# Choosing a dislocation spacing for a thin film

Dislocation spacings in semicoherent films are often estimated from lattice misfit alone: the film takes the spacing that strains it least. The estimate omits the interface stress $g$, the rate at which interface energy rises with misfit while the substrate is held fixed. The omission matters when neighbouring spacings compete closely.

The case here is a model film on a thick substrate, both isotropic and elastic, with misfit along one direction. In each register, $N$ film atoms lie over $N+1$ substrate wells, giving one dislocation per repeat and a misfit of $1/N$. The candidates are $N=49$, 50 and 51. The film's natural misfit $m$ is the value at which it would be unstrained.

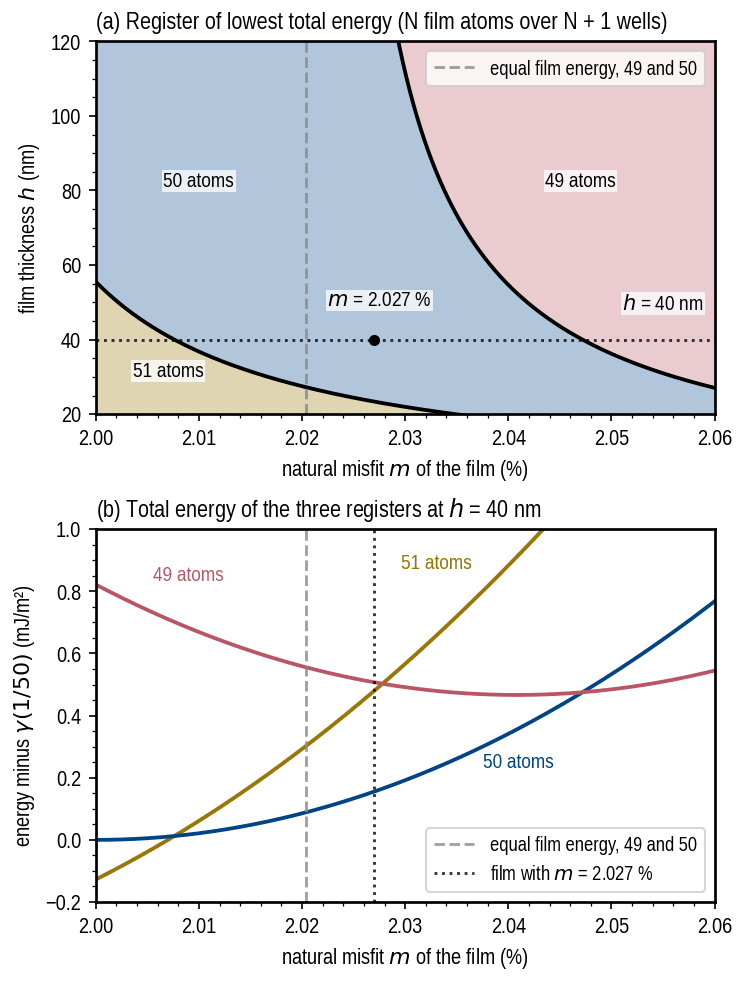

**What each register offers.** Forty-nine atoms give the densest dislocations and the most expensive interface; fifty-one give the cheapest interface, but suit a film of smaller natural misfit. Panel (b) puts a price on the difference. At the minimum of the red curve the 49-atom film is unstrained, so the height of that minimum is pure interface energy, measured from the 50-atom interface: about 0.47 mJ/m². The two misfits differ by $1/49-1/50=4.08\times10^{-4}$, hence

$$g\approx\frac{0.47\times10^{-3}}{4.08\times10^{-4}}\approx1.15\ \text{N/m}.$$

At this same minimum, the blue curve is lower. A 40 nm film that would fit the 49-atom register without any strain still does better with 50 atoms, accepting compression in return for fewer dislocations.

**How far the choice moves.** With film modulus $M=106.7$ GPa and thickness $h=40$ nm, the stiffness per unit width is $hM=4267$ N/m. The interface therefore displaces the boundary between 49 and 50 atoms by

$$\frac{g}{hM}\approx\frac{1.15}{4267}=2.7\times10^{-4},$$

or 0.027 percentage points of misfit. Add this to the position of the dashed line, where the two film energies are equal, and you arrive at the crossing of the blue and red curves. The displacement is about two-thirds of the step between the two registers, so it can easily change the selected integer.

The film marked by the black dot shows the consequence. Film energy alone ranks the registers 49, 50, 51. Now read the three curves from bottom to top along the dotted vertical line in panel (b). The film's own first choice has moved to a different place in the order, and the contest for second place is close.

**Where each is best.** Film energy grows in proportion to $h$, while the interface energy does not, so the displacement falls as $1/h$. In panel (a), follow $m=2.03\,\%$ upwards from the bottom edge. The thinnest films favour 51 atoms, a broad middle range favours 50, and 49 wins only near the top of the panel. The preferred dislocation spacing thus shrinks during growth even though the natural misfit stays constant.

The same panel shows where the strain-only estimate fails. Everywhere to the right of the dashed line it selects 49 atoms, but that choice is correct only above the right-hand boundary. At $m=2.041\,\%$, which the 49-atom register fits exactly, this takes about 53 nm. Towards the dashed line the required thickness grows without limit, so no single thickness makes the estimate safe.

These are equilibrium preferences for a fixed covered area: when the register changes, film atoms move between the interface and the free surface. A film that instead slides over fresh substrate also exchanges free-surface energy, which shifts the boundaries. And a growing film that cannot rearrange its dislocations may keep an earlier register after crossing a line on the map.

**Reading the map backwards.** The correction also matters when a natural misfit is inferred from a measured dislocation spacing. Suppose an equilibrated 40 nm film shows the 50-atom register. The strain-only reading centres its natural misfit on 2.000 %, leaving even the sign of the film stress open. The horizontal dotted line in panel (a) gives the interval that actually belongs to 50 atoms, and its centre lies at the black dot. The whole interval lies above 2.000 %, so the film must be in compression: about 8 MPa at the left end, 50 MPa at the right. The spacing alone cannot fix the value, but with $g$ included it does fix the sign.